When an X-ray removes a core electron, the hole left behind attracts the valence electrons. The energy needed to make the hole differs between the end of a chain of atoms and its interior, and this difference is the core-level shift $\Delta$. Here it is solved exactly for a half-filled tight-binding chain with hopping $t$, whose electrons do not repel each other. The hole lowers the energy on its own site by $W$. Two short formulas cover the limits of small and large $W/t$. How far can each be trusted if the shift is needed to 1 %, a tolerance too fine to read on the teal curve in panel (c)?

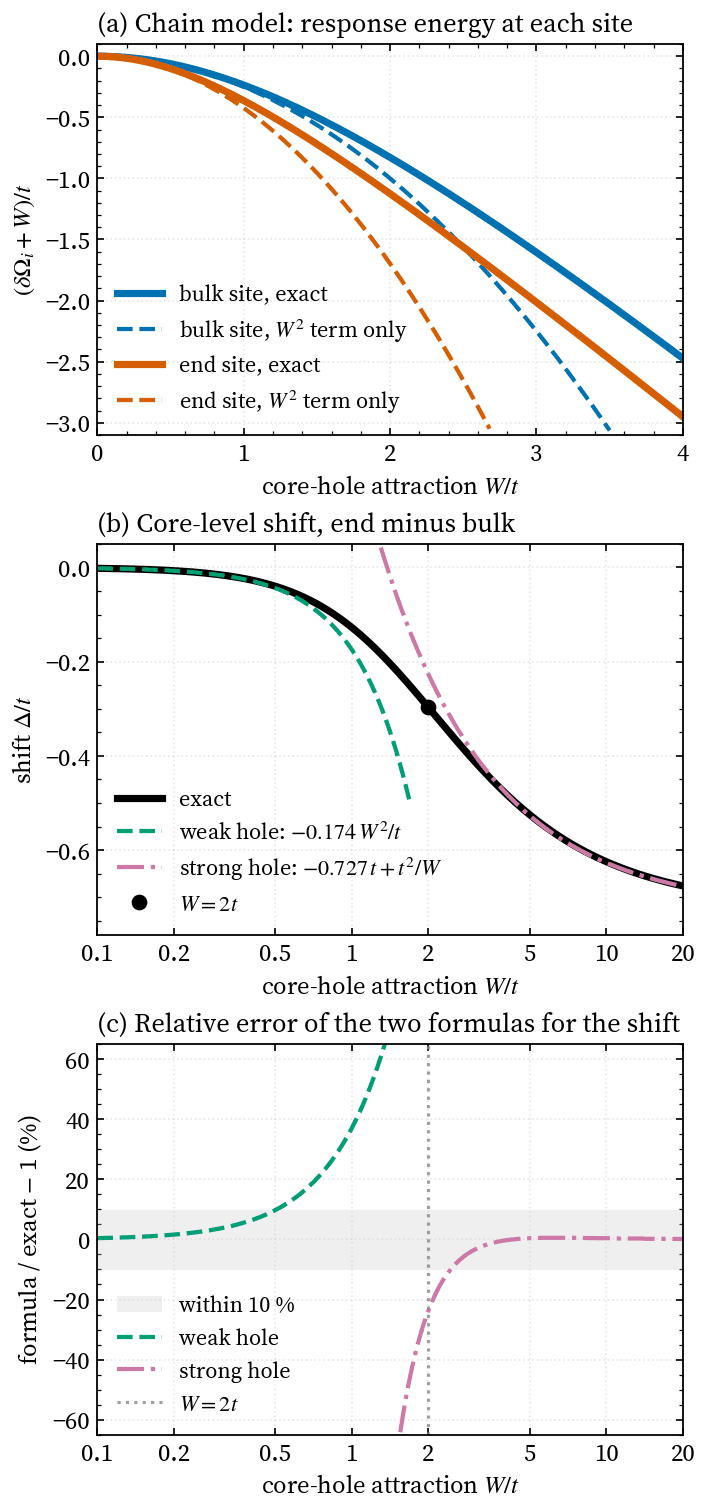

**Weak hole.** Start where the error is easy to read. In panel (c) the teal curve leaves the grey band, at an error of 10 %, at $W/t = 0.50 \pm 0.03$.

To get from 10 % to 1 %, we need the law by which the error grows. At half filling, electrons and holes play symmetric roles, so the shift contains only even powers of $W$. The formula keeps $W^2$, and the first term it drops is $W^4$. The relative error therefore starts as $W^2$, and a tenfold smaller error needs a $\sqrt{10}$ times smaller $W$:

$$\frac{W_{1\%}}{t} \approx \frac{0.50 \pm 0.03}{\sqrt{10}} = 0.16 \pm 0.01 .$$

The same law can be tested upwards. At $W/t = 1$ it predicts an error of $10\,\% \times (1/0.50)^2 = 40\,\%$, uncertain by about 5 percentage points from the reading. Follow the teal curve to that position: it passes within this margin, even though higher powers of $W$ have begun to count.

**Strong hole.** The pink curve needs no such extrapolation, because it flattens onto the zero line. It comes within about 1 % at $W/t = 4.0 \pm 0.5$ and stays there to the right edge of the plot.

**The gap between them.** At 1 % tolerance, the interval that neither formula covers spans a factor of

$$\frac{4.0 \pm 0.5}{0.16 \pm 0.01} \approx 25 \pm 4 .$$

At 10 % tolerance, the gap runs only from the teal curve's exit from the band to the pink curve's entry, a factor of about 5. Asking for ten times the accuracy thus makes the uncovered range about five times wider, measured as a ratio of its ends.

For this chain, the working rule at 1 % is to use $-0.174\,W^2/t$ below $W \approx 0.16\,t$ and $-0.727\,t + t^2/W$ above $W \approx 4\,t$. In between, evaluate the exact expression behind the black curve in panel (b), with $w = W/t$:

$$\frac{\Delta}{t} = \sqrt{4+w^2} - 2 - \frac{2}{\pi}\left[\left(w+\frac1w\right)\arctan w - 1\right] .$$

The marked case $W = 2t$ needs it even at 10 % tolerance, as the dotted line in panel (c) shows where it meets the pink curve.